\section*{The question}

How does the static density response of the hole gas in a WSe$_2$ monolayer change when I warm it, change its density, make the holes heavier, or empty one valley? I want the sign and size of each effect at the wave vector $2k_F$, where the zero-temperature response has a cusp. I first reason my way to an estimate for each change and then evaluate the full integral.

My model is a gas of noninteracting holes in an isotropic parabolic band, $E_k=\hbar^2k^2/2m$, with the hole energy counted positive from the valence-band edge. I assume a mass $m=0.4\,m_e$ and a degeneracy $g=2$, meaning two valleys with one spin state each. A weak potential energy $V$ of wave vector $q$ acts on the holes, conserves valley and spin, and couples the Bloch states with unit overlap. It induces the hole density $\delta n=\chi_0V$. All numbers below are results of this model.

The density of states per area, the Fermi energy, the Fermi wave vector and the reduced temperature are
\begin{equation}
N_0=\frac{gm}{2\pi\hbar^2},\qquad
E_F=k_BT_F=\frac{n}{N_0},\qquad
k_F=\sqrt{\frac{4\pi n}{g}},\qquad
t=\frac{T}{T_F}=\frac{gmk_BT}{2\pi\hbar^2n}.
\label{scales}
\end{equation}
My reference state has $n=0.04$~nm$^{-2}$ and $T=10$~K. This gives $N_0=1.67$~eV$^{-1}$nm$^{-2}$, $E_F=23.9$~meV, $T_F=278$~K, $2k_F=1.00$~nm$^{-1}$ and a reduced temperature $t_0=0.0360$. In every case the density is prescribed and the chemical potential $\mu$ adjusts to it.

\section*{The thermal average}

With the Fermi function $f(E)=[e^{(E-\mu)/k_BT}+1]^{-1}$, the Lindhard function is
\begin{equation}
\chi_0(q,\omega;\mu,T)=g\int\frac{d^2k}{(2\pi)^2}\,
\frac{f(E_{\mathbf k})-f(E_{\mathbf k+\mathbf q})}{\hbar\omega+E_{\mathbf k}-E_{\mathbf k+\mathbf q}+i0}.
\label{lindhard}
\end{equation}
Temperature enters through the occupations, and it enters them linearly in the following sense. For $E\ge0$ the Fermi function is a superposition of sharp steps $\Theta$,
\begin{equation}
f(E)=\int_0^\infty d\mu'\,\frac{\Theta(\mu'-E)}{4k_BT\cosh^2[(\mu-\mu')/2k_BT]},
\end{equation}
because the weight multiplying the step is $-df(\mu')/d\mu'$. Equation~(\ref{lindhard}) is linear in $f$, so inserting this superposition gives Maldague's average over zero-temperature gases,
\begin{equation}
\chi_0(q,\omega;\mu,T)=\int_0^\infty d\mu'\,
\frac{\chi_0(q,\omega;\mu',0)}{4k_BT\cosh^2[(\mu-\mu')/2k_BT]}.
\label{maldague}
\end{equation}

From here on I set $\omega=0$ and write $\chi_0=-N_0F$. At $T=0$ the two occupation terms in Eq.~(\ref{lindhard}) contribute equally. The principal value of $\int_0^{2\pi}d\theta/(q^2+2kq\cos\theta)$ is $2\pi/(q\sqrt{q^2-4k^2})$ for $2k<q$ and zero for $2k>q$. For a gas filled to the energy $\mu'=\hbar^2k'^2/2m$ this leaves
\begin{equation}
F_0=\int_0^{\min(k',q/2)}\frac{4k\,dk}{q\sqrt{q^2-4k^2}}
=1-\Theta(\varepsilon_q-\mu')\sqrt{1-\frac{\mu'}{\varepsilon_q}},
\qquad \varepsilon_q=\frac{\hbar^2q^2}{8m}.
\label{cold}
\end{equation}
The response is flat up to $q=2k'$ and drops with a square root beyond it.

I put Eq.~(\ref{cold}) into Eq.~(\ref{maldague}) and integrate by parts. The boundary terms vanish, since $F_0=0$ at $\mu'=0$ and $f\to0$ at large $\mu'$. The derivative $dF_0/d\mu'$ is $1/[2\sqrt{\varepsilon_q(\varepsilon_q-\mu')}]$ below $\varepsilon_q$ and zero above. The substitution $\mu'=\varepsilon_q(1-u^2)$ then gives
\begin{equation}
F=\int_0^1du\,f\big(\varepsilon_q(1-u^2)\big).
\label{mean}
\end{equation}
Thus $F$ is a mean occupation of the states between the band edge and $\varepsilon_q$, with a weight that piles up at $\varepsilon_q$. All my sign arguments start from this reading.

The density $n=N_0k_BT\ln(1+e^{\mu/k_BT})$ fixes
\begin{equation}
e^{\mu/k_BT}=e^{1/t}-1,\qquad
\delta\equiv\frac{\mu-E_F}{k_BT}=\ln\big(1-e^{-1/t}\big)<0 .
\label{mu}
\end{equation}
With $s=\varepsilon_q/E_F=(q/2k_F)^2$, the integral that I shall evaluate is
\begin{equation}
F(s,t)=\int_0^1du\left[1+\frac{e^{s(1-u^2)/t}}{e^{1/t}-1}\right]^{-1}.
\label{full}
\end{equation}

\section*{Long wavelengths and the cusp}

For $q\to0$ the mean in Eq.~(\ref{mean}) reduces to the occupation of the band edge:
\begin{equation}
\chi_0(0,T)=-N_0\big[1-e^{-T_F/T}\big].
\label{zero}
\end{equation}
At $q=2k_F$ the weight piles up at the Fermi energy. The deficit $D=1-F(1,t)$ is
\begin{equation}
D=\int_0^1\frac{du}{e^{u^2/t+\delta}+1}.
\end{equation}
For $t\ll1$ I set $\delta=0$, substitute $u=v\sqrt t$ and extend the upper limit to infinity. Expanding the integrand in powers of $e^{-v^2}$ gives $D=C\sqrt t$, with
\begin{equation}
C=\int_0^\infty\frac{dv}{e^{v^2}+1}
=\frac{\sqrt\pi}{2}\sum_{j=1}^\infty\frac{(-1)^{j-1}}{\sqrt j}
=\frac{\sqrt\pi}{2}\,(1-\sqrt2)\,\zeta(1/2)=0.536.
\end{equation}
The rounded cusp therefore has the height
\begin{equation}
\chi_0(2k_F,T)\simeq-N_0\Big[1-C\sqrt{T/T_F}\Big].
\label{cusp}
\end{equation}
I can bound both steps. The slope of $1/(e^x+1)$ is at most $1/4$ in magnitude, so dropping $\delta$ lowers $D$ by less than $|\delta|/4$. Extending the range raises it by less than $\int_1^\infty u\,e^{-u^2/t}du=(t/2)e^{-1/t}$. The two errors have opposite signs, hence
\begin{equation}
\big|D-C\sqrt t\big|<\max\Big(\frac{|\delta|}{4},\ \frac t2\,e^{-1/t}\Big).
\label{bound}
\end{equation}

In the reference state the deficit at $q\to0$ is $e^{-27.8}$, while at the cusp it is already $D_0=C\sqrt{t_0}=0.102$. The square root has a simple origin: warming depletes the states within about $k_BT$ of $E_F$, and these occupy the interval $u\lesssim\sqrt t$ in Eq.~(\ref{mean}).

\section*{Predictions}

I describe each effect by
\begin{equation}
r=\frac{|\chi_0|_{\rm new}}{|\chi_0|_{\rm ref}}-1,
\end{equation}
where the reference value is taken at $2k_F$ of the reference state. A positive $r$ means a stronger response.

\paragraph{1. Four times the temperature.}
By Eq.~(\ref{mu}) the occupation at fixed density obeys
\begin{equation}
\frac{1}{f(E)}-1=\frac{e^{(E-E_F)/k_BT}}{1-e^{-E_F/k_BT}}.
\end{equation}
For $E<E_F$, warming raises the numerator and lowers the denominator. Every state sampled at $q\le2k_F$ loses occupation, so the response weakens, whatever the starting temperature. At $40$~K I have $t=0.144$, and Eq.~(\ref{cusp}) says that the deficit doubles. I expect
\begin{equation}
r\simeq-\frac{D_0}{1-D_0}=-11.3\,\%.
\end{equation}
At $q\to0$ the same warming costs $0.096\,\%$ according to Eq.~(\ref{zero}), less than a hundredth of the relative loss at the cusp.

\paragraph{2. Warming to $300$ K.}
The sign is again negative, but now $t=1.08$ and the premise $t\ll1$ is lost. The Fermi function varies slowly over the sampled range, so I replace its mean by its value at the mean sampled energy. Since $1-u^2$ averages to $2/3$,
\begin{equation}
F(1,t)\simeq f(2E_F/3)=\left[1+\frac{e^{2/(3t)}}{e^{1/t}-1}\right]^{-1}=0.451,
\label{hot}
\end{equation}
which predicts $r\simeq-49.8\,\%$. The variance of $1-u^2$ is $4/45$, and $|f''|$ is at most $1/[6\sqrt3\,(k_BT)^2]$. Taylor's theorem then limits the error of Eq.~(\ref{hot}) to $1/(135\sqrt3\,t^2)$. The band edge is now depleted too, and the response at $q\to0$ falls by $39.6\,\%$.

\paragraph{3. Twice the density, with $q$ following $2k_F$.}
The density of states does not depend on $n$, so at $T=0$ the height of the cusp would not change. At finite temperature, doubling $n$ halves $t$ and acts like cooling. The response should strengthen, with the deficit divided by $\sqrt2$:
\begin{equation}
r\simeq\frac{D_0\,(1-1/\sqrt2)}{1-D_0}=+3.3\,\%.
\end{equation}

\paragraph{4. A small change of density at fixed $q$.}
Now I hold $q$ at the reference value of $2k_F$ and take $\Delta n/n=\pm0.01$. The sampled energies stay put while $\mu$ moves. Adding holes raises each occupation and removing holes lowers it, so $r$ has the sign of $\Delta n$. For $t\ll1$ the shift is $\Delta\mu=E_F\,\Delta n/n$, here $0.28\,k_BT$ in magnitude. I differentiate Eq.~(\ref{mean}) with respect to $\mu$ and again substitute $u=v\sqrt t$. To first order in $\Delta\mu/k_BT$,
\begin{equation}
\Delta F\simeq\frac{C_1}{\sqrt t}\,\frac{\Delta n}{n},\qquad
C_1=\int_0^\infty\frac{dv}{4\cosh^2(v^2/2)}=0.337.
\label{slope}
\end{equation}
Dividing by $1-D_0$ gives $r\simeq\pm1.98\,\%$. I can also predict the sign of the next order. For $\delta\to0$ the sampled states are at least half filled, and there $f$ is concave in $\mu$. The gain should fall short of the linear estimate and the loss should exceed it.

\paragraph{5. A mass larger by the factor $5/4$.}
At fixed density $k_F$ stays the same, and two effects compete. The prefactor $N_0$ grows in proportion to $m$. The Fermi energy falls as $1/m$, which raises $t$ and deepens the deficit. The first effect multiplies the whole response, whereas the second multiplies the deficit, about a tenth of it, by $\sqrt{5/4}$. I expect a gain of somewhat less than one quarter:
\begin{equation}
r\simeq\frac54\,\frac{1-\sqrt{5/4}\,D_0}{1-D_0}-1=+23.3\,\%.
\end{equation}

\paragraph{6. One valley emptied.}
I put all holes into one valley and remove the other from the model, so that $g=1$ at the same $n$. Equation~(\ref{scales}) shows that $N_0$ halves, $E_F$ doubles and $k_F$ grows by $\sqrt2$. The smaller $t$ recovers part of the deficit, so the loss should be less than one half. If $q$ follows the new $2k_F$,
\begin{equation}
r\simeq\frac{1-D_0/\sqrt2}{2(1-D_0)}-1=-48.3\,\%.
\end{equation}
If $q$ stays fixed, then $s=1/2$ and the probe lies on the flat part of the response. The deficit is smaller than $1-f(\varepsilon_q)$, which is itself below $1/[2\sinh(1/t_0)]$. I set $F=1$ and find
\begin{equation}
r\simeq\frac{1}{2(1-D_0)}-1=-44.3\,\%.
\end{equation}

\section*{Calculation}

For each case I take $s$ and $t$ from the changed parameters, integrate Eq.~(\ref{full}) numerically and multiply by the new $N_0$. The last two columns give $r$ in percent.

\begin{center}
\begin{tabular}{lccccc}
\hline
Change & $s$ & $t$ & $F$ & predicted & calculated\\
\hline
Reference & $1$ & $0.0360$ & $0.8983$ & & \\
1. $T\to4T$ & $1$ & $0.144$ & $0.7965$ & $-11.32$ & $-11.33$\\
2. $T\to300$ K & $1$ & $1.08$ & $0.4519$ & $-49.77$ & $-49.70$\\
3. $n\to2n$, $q$ follows & $1$ & $0.0180$ & $0.9281$ & $+3.32$ & $+3.32$\\
4. $n$ raised, $q$ fixed & $0.990$ & $0.0356$ & $0.9152$ & $+1.98$ & $+1.89$\\
4. $n$ lowered, $q$ fixed & $1.010$ & $0.0364$ & $0.8798$ & $-1.98$ & $-2.06$\\
5. $m\to5m/4$ & $1$ & $0.0450$ & $0.8863$ & $+23.33$ & $+23.33$\\
6. $g\to1$, $q$ follows & $1$ & $0.0180$ & $0.9281$ & $-48.34$ & $-48.34$\\
6. $g\to1$, $q$ fixed & $1/2$ & $0.0180$ & $1.0000$ & $-44.34$ & $-44.34$\\
\hline
\end{tabular}
\end{center}

Every sign comes out as argued. In cases 3, 5 and 6 the predicted and calculated $r$ agree to one part in a million. In case 1 the estimate of $F$ is off by $0.00006$, within the limit $0.00024$ set by Eq.~(\ref{bound}). In case 2 it is off by $0.0006$, within the Taylor limit $0.0037$.

Over what range of temperature does each of my two estimates hold? I plot the full integral $F(1,t)$ at fixed density against $t$, together with Eqs.~(\ref{cusp}) and~(\ref{hot}) and the $q\to0$ response of Eq.~(\ref{zero}), and mark the values of $t$ for 10, 40 and 300~K. The square-root law stays close to the integral until $t$ is of order one and then falls below it, whereas $f(2E_F/3)$ is too large in the cold gas and joins the integral in the hot one; the response at $q\to0$ has barely moved in case 1, when the cusp has already dropped to $F=0.797$.

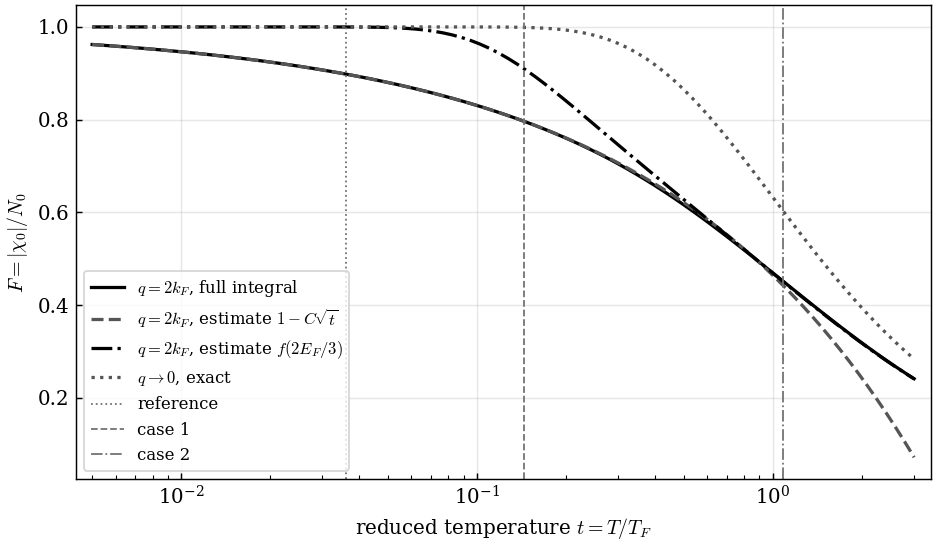

Case 4 shows the predicted asymmetry, with the loss exceeding the gain. It also measures how much the cusp has been rounded. At $T=0$, Eq.~(\ref{cold}) gives no gain at all for added holes and a loss of $\sqrt{|\Delta n|/n}=10.0\,\%$ for removed holes. At $10$~K this one-sided response has become a gain and a loss that differ in magnitude by less than a fifth of either.

For small changes at $t\ll1$, with $q$ following $2k_F$, the logarithmic derivative of Eq.~(\ref{cusp}) collects the effects of mass, density and temperature:
\begin{equation}
d\ln|\chi_0|=(1-\kappa)\,d\ln m+\kappa\,d\ln n-\kappa\,d\ln T,
\qquad \kappa=\frac{C\sqrt t}{2(1-C\sqrt t)}.
\end{equation}
In the reference state $\kappa=0.0566$. With $q$ fixed, Eq.~(\ref{slope}) replaces the coefficient of $d\ln n$ by $C_1/[\sqrt t\,(1-C\sqrt t)]=1.98$, which is larger by the factor $2C_1/(Ct)=34.9$. Cooling therefore makes the height of the cusp less sensitive to density, as $\sqrt t$, and makes the response at a fixed wave vector on the cusp more sensitive, as $1/\sqrt t$, within a window $|\Delta n|/n\ll t$ that closes as $T\to0$.